# Choosing k points for a chain that changes shape

**Goal.** Follow the energy of a two-site chain as it is deformed. The deformation will change three hoppings: $t_1$ within a cell, $t_2$ between cells, and $t'$ between equal sites of neighbouring cells. So far only $t'$ has been varied, in a tight-binding model with non-interacting electrons and a filled lower band. We need the cheapest sampling that can be trusted along the whole path.

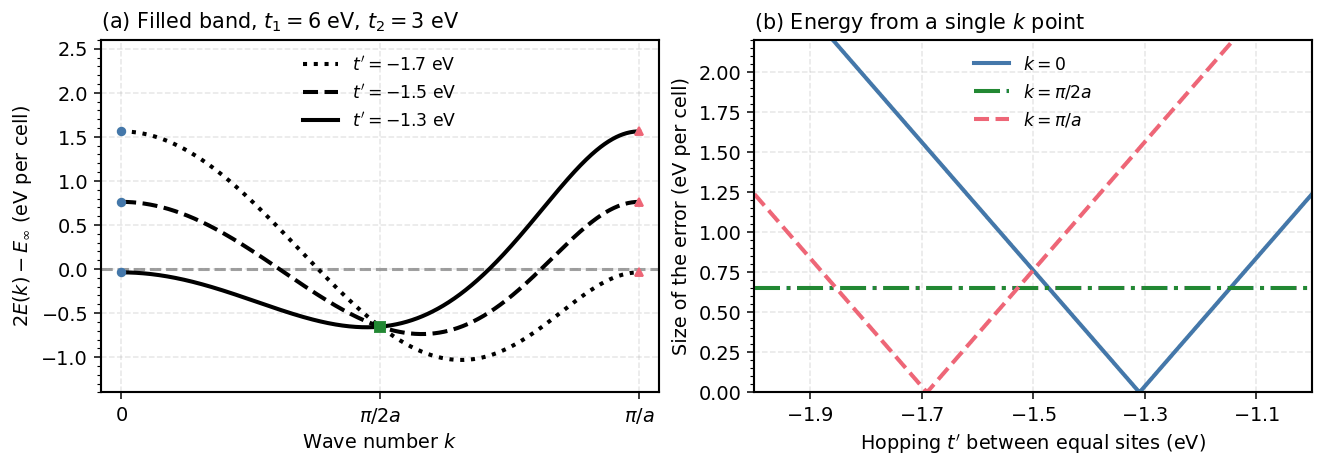

Panel (a) shows the energy two electrons would have at a single $k$, minus the converged energy per cell $E_\infty$. Panel (b) shows the size of that error at three candidate points.

**Option 1: $k=0$ or $k=\pi/a$, for one energy at a known $t'$.** Each V in panel (b) touches zero, so each point can be almost exact. The hopping $t'$ adds $-4t'\cos ka$ to the curves in (a), and at one value of $t'$ this cancels the rest of the error. The arms rise by 4 eV per eV of $t'$, so each V stays below the green line only over a window about 0.3 eV wide. Use this option only if $t'$ is known to be well inside a window.

**Option 2: $k=\pi/2a$, for energy changes driven by $t'$.** This point wins outside the two windows and in the narrow strip between them. Its greater merit is in panel (a), where all three curves pass through the green square. There $\cos ka=0$, so $t'$ drops out. It also drops out of $E_\infty$, because the cosine averages to zero over the zone. The true energy change from $t'=-1.7$ to $-1.3$ eV is therefore zero, and the green point reproduces it despite its large constant error. The blue dots show what $k=0$ would report for the same step.

**Option 3: all three points together, for a path on which every hopping changes.** Weights of ¼, ½ and ¼ for $0$, $\pi/2a$ and $\pi/a$ make an evenly spaced four-point mesh, since $k$ and $-k$ have equal energies. The figure already predicts its error. On the dashed curve, average the two end markers, then average the result with the green square, keeping the signs. About $+0.05$ eV per cell remains. The other two curves give the same result, because their ends shift by equal and opposite amounts.

**Next calculation.** Take five structures along the path, each with its own $t_1$, $t_2$ and $t'$.

1. Run option 3 on all five. The green point's energies come from the same run at no extra cost.
2. Add $k=\pi/4a$ and $3\pi/4a$ for all five, which completes an eight-point mesh.
3. With each sampling, find the energy of every structure relative to the first.

If the green point matches the eight-point mesh at every structure within the accuracy we need, use it alone to scan further paths with similar $t_1$ and $t_2$. If only option 3 matches, the green point's error depends too strongly on $t_1$ and $t_2$, and the three points stay. If neither matches, test the eight-point mesh against sixteen points on all five structures.